# Diffusion budget of a polysilicon film with growing grains

## Problem

A model polysilicon film of thickness $h$ = 1 µm is doped with phosphorus and driven in at 1000 °C for 600 s. Its grains are square columns of side $L$ that run through the full thickness. They grow during the anneal as

$$\frac{d(L^2)}{dt}=K,\qquad L(0)=L_0 .$$

**Conventions**

- $z$: depth, from 0 at the top face to $h$ at the bottom face.
- $\bar C(z,t)$: phosphorus concentration averaged over the film plane at depth $z$.
- $C_b$, $C_g$: concentrations in the boundaries and in the grains.
- $s=C_b/\bar C$: segregation factor, referred to the average $\bar C$.
- $\delta$, $D_b$: boundary width and diffusivity along the boundary.
- $q$: geometry factor, defined by the boundary area fraction $f=q\delta/L$.

**Data**

| Quantity | Value | Status |
|---|---|---|
| $L_0$ | 40 nm | given |
| $K$ | 20 nm²/s | assumed |
| $\delta$ | 0.5 nm | assumed |
| $s$ | 3 | assumed |
| $D_b$ | 10⁻¹⁰ cm²/s | assumed |
| $D_g$ (grain lattice) | 10⁻¹³ cm²/s | assumed |

**Premises**

- $s$, $\delta$, $D_b$, $D_g$ and $K$ are constant in time and depth.
- Exchange within the film plane keeps $C_b=s\bar C$ at each depth.
- No phosphorus crosses either face.
- The initial profile is $\bar C=C_m+\Delta\cos(\pi z/h)$, with $C_m$ = 3 × 10¹⁹ cm⁻³ and $\Delta$ = 2 × 10¹⁹ cm⁻³.

**Find**

(a) the diffusion budget $B=\int_0^{t}D_\text{eff}\,dt'$ at the end of the anneal;
(b) the remaining concentration difference between top and bottom;
(c) the same difference if grain growth is ignored;
(d) the time after which the difference is a fraction 0.05 of its initial value;
(e) whether the assumed parameters support boundary-dominated transport and in-plane exchange.

## Solution

### Effective diffusivity

Boundary area per column: $L^2-(L-\delta)^2=2\delta L-\delta^2$. To first order in $\delta/L$,

$$f=\frac{q\delta}{L},$$

with the geometry factor $q$ = 2.

The dropped term is a fraction $\tfrac12\,\delta/L$ of the kept one, at most 0.00625, reached at $L_0$.

The average is $\bar C=fC_b+(1-f)C_g$. With $C_b=s\bar C$ this gives $(1-f)C_g=(1-fs)\bar C$. Boundaries and grains carry flux in parallel:

$$J=-\left[fsD_b+(1-fs)D_g\right]\frac{\partial\bar C}{\partial z}.$$

Keep the boundary term; part (e) tests this step. Then

$$D_\text{eff}=\frac{A}{L},\qquad A=qs\delta D_b .$$

Value:

$A$ = 30000 nm³/s.

### (a) Budget

The growth law integrates to $L^2=L_0^2+Kt$. Change variable from time to grain size, $dt=(2/K)\,L\,dL$:

$$B=\int_0^t\frac{A}{L}\,dt'=\frac{2}{K}\int_{L_0}^{L_f}A\,dL=\frac{2qs\delta D_b\,(L_f-L_0)}{K}.$$

Since $K t=(L_f-L_0)(L_f+L_0)$, an equal form is

$$B=\frac{A\,t}{(L_0+L_f)/2}.$$

The budget therefore equals that of a film with constant grain size $(L_0+L_f)/2$. For $K\to0$ it reduces to $At/L_0$.

Final grain size:

$L_f=\sqrt{L_0^2+Kt}$ = 117 nm.

Budget:

$B$ = 2.30 × 10⁵ nm² = **2.30 × 10⁻⁹ cm²**.

### (b) Remaining difference

$D_\text{eff}$ depends on time alone, so

$$\frac{\partial\bar C}{\partial t}=D_\text{eff}(t)\frac{\partial^2\bar C}{\partial z^2}.$$

Use $B$ as the clock, $dB=D_\text{eff}\,dt$:

$$\frac{\partial\bar C}{\partial B}=\frac{\partial^2\bar C}{\partial z^2}.$$

The cosine has zero slope at both faces and keeps its shape:

$$\bar C=C_m+\Delta\,e^{-\pi^2B/h^2}\cos\frac{\pi z}{h}.$$

Top minus bottom:

$$\bar C(0)-\bar C(h)=2\Delta\,e^{-\pi^2B/h^2}.$$

- Exponent: $\pi^2B/h^2$ = 2.27.
- Initial difference: 4.00 × 10¹⁹ cm⁻³.
- Remaining difference: **4.14 × 10¹⁸ cm⁻³**, a fraction 0.103 of the initial one.

### (c) Grain growth ignored

With $L=L_0$ throughout,

$B_0=At/L_0$ = (30000 nm³/s)(600 s) / (40 nm) = 4.50 × 10⁵ nm².

This is 1.96 times the budget from (a). The predicted difference becomes **4.71 × 10¹⁷ cm⁻³**, too low by a factor of 8.78. 

How does the error from ignoring grain growth develop during the anneal? The plot shows the top-to-bottom difference as a fraction of its initial value against time, for grains growing with $K$ = 20 nm²/s and for grains held at $L_0$ = 40 nm, both with $h$ = 1 µm. On the logarithmic scale the fraction falls along a straight line for constant grains, whereas the curve for growing grains flattens, so the ratio between the two keeps increasing.

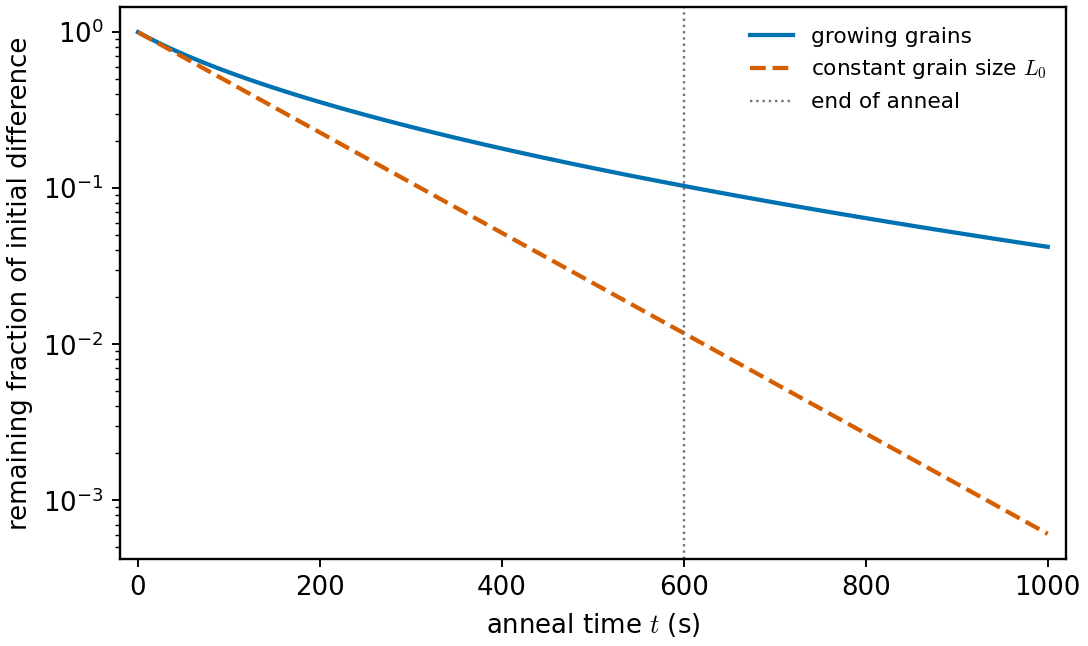

### (d) Time for a required fraction

Let $r$ = 0.05 be the required fraction. The budget needed is

$$B_r=\frac{h^2}{\pi^2}\ln\frac1r .$$

Value: $B_r$ = 3.04 × 10⁵ nm².

Invert (a) for the grain size, $L_r=L_0+\tfrac12\,KB_r/A$, and insert it in $t=(L_r^2-L_0^2)/K$:

$$t_r=\frac{L_0B_r}{A}+\frac{KB_r^2}{4A^2}.$$

- First term, the time without growth: 405 s.
- Second term, the time added by growth: 512 s.
- Total: **$t_r$ = 917 s**, with $L_r$ = 141 nm.

### (e) Check of the premises

**Lattice transport in depth.** The dropped flux term has diffusivity $(1-fs)D_g$. Here $fs$ is largest at $L_0$, where it equals 0.0750, so $0<1-fs<1$. The lattice budget is then below $D_gt$, and

$$\frac{D_gt}{B}=\frac{D_g}{A}\,\frac{L_0+L}{2}.$$

This bound rises with $L$. At the longest time considered, $t_r$, it is 0.0302. Boundary transport dominates in this model.

**Exchange in the film plane.** Take a column of momentary side $L$ with its wall concentration held fixed. The slowest deviation is $\sin(\pi x/L)\sin(\pi y/L)$, which decays with

$$\tau_\parallel=\frac{L^2}{2\pi^2D_g}.$$

The depth profile relaxes with $\tau_z=h^2/(\pi^2D_\text{eff})=h^2L/(\pi^2A)$. The ratio is

$$\frac{\tau_\parallel}{\tau_z}=\frac{AL}{2D_gh^2}.$$

It also rises with $L$ and reaches 0.212 at $t_r$. Exchange across a grain is thus faster than relaxation in depth throughout the anneal.

### Result

$$\boxed{\int_0^tD_\text{eff}\,dt'=\frac{2qs\delta D_b\,(L_f-L_0)}{K}}$$

For the model film, $B$ = 2.30 × 10⁻⁹ cm² after 600 s at 1000 °C.